Ordering an alloy removes the randomness that scatters electrons, but it also reshapes the bands. To see which effect wins, plot the two as separate factors and look for crossings. Here the system is a model chain with equal numbers of A and B atoms, whose site energies differ by $\Delta$ (in units of the hopping). The order parameter $S$ runs from 0 (random) to 1 (perfectly alternating), the filling is fixed, and scattering is treated to lowest order.

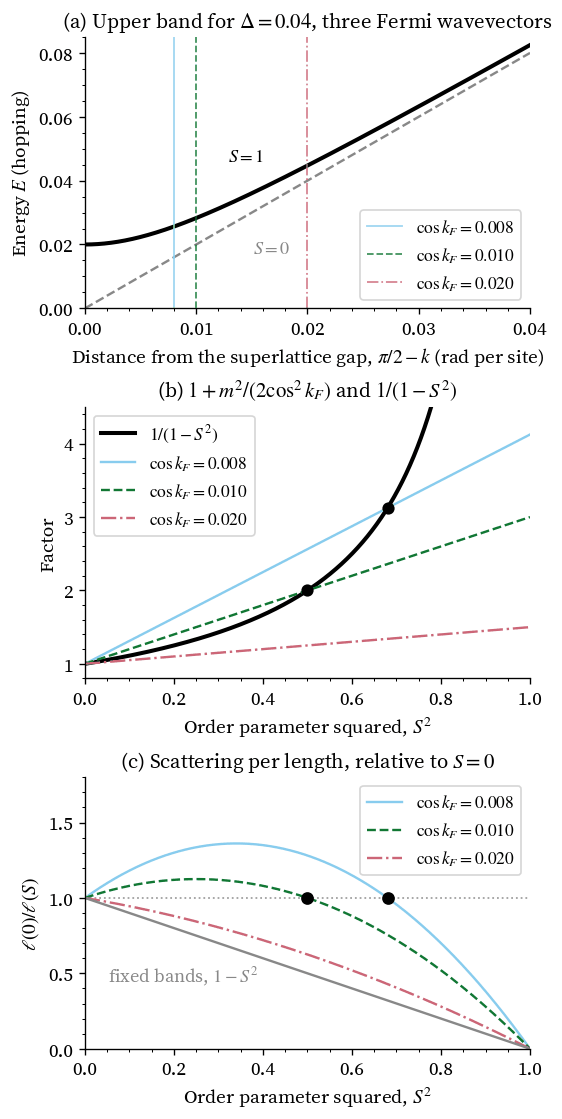

**Panel (a): what the bands do.** Follow the green dashed vertical line up through both bands. At a given $k$, order reduces the electron speed by the ratio of the two heights, grey to black. For a given amount of randomness, scattering per length varies as one over speed squared, so the slowing at $S=1$ contributes a factor of 2. The states also become uneven, with more density on one sublattice. This contributes $1+m^2/E^2$, where $m=S\Delta/2$ is the black curve's height at the left edge and $E$ its height on the green line. Here that is about 1.5.

**Panel (b): the contest.** Multiply those two numbers and you have the height at which the green line ends on the right. The coloured lines are this band factor. The black curve is the factor needed to cancel the loss of randomness, $1-S^2$. Wherever a coloured line lies above black, the partly ordered chain scatters more than the random one.

The start decides the contest. Black leaves the left edge with slope 1, a coloured line with slope $\Delta^2/(8\cos^2k_F)$. Order therefore raises scattering at first if

$$\cos k_F<\frac{\Delta}{\sqrt8}\approx0.014 .$$

Find this position in (a): it separates one Fermi wavevector from the other two.

**Panel (c): the outcome.** The product of band factor and $1-S^2$ is the scattering per length, $1/\ell$, relative to the random chain. Each dot in (b) reappears at height 1. Since the product is a parabola in $S^2$, its maximum lies halfway between the left edge and the dot. So you can read the order of strongest scattering from (b) alone, then check it here.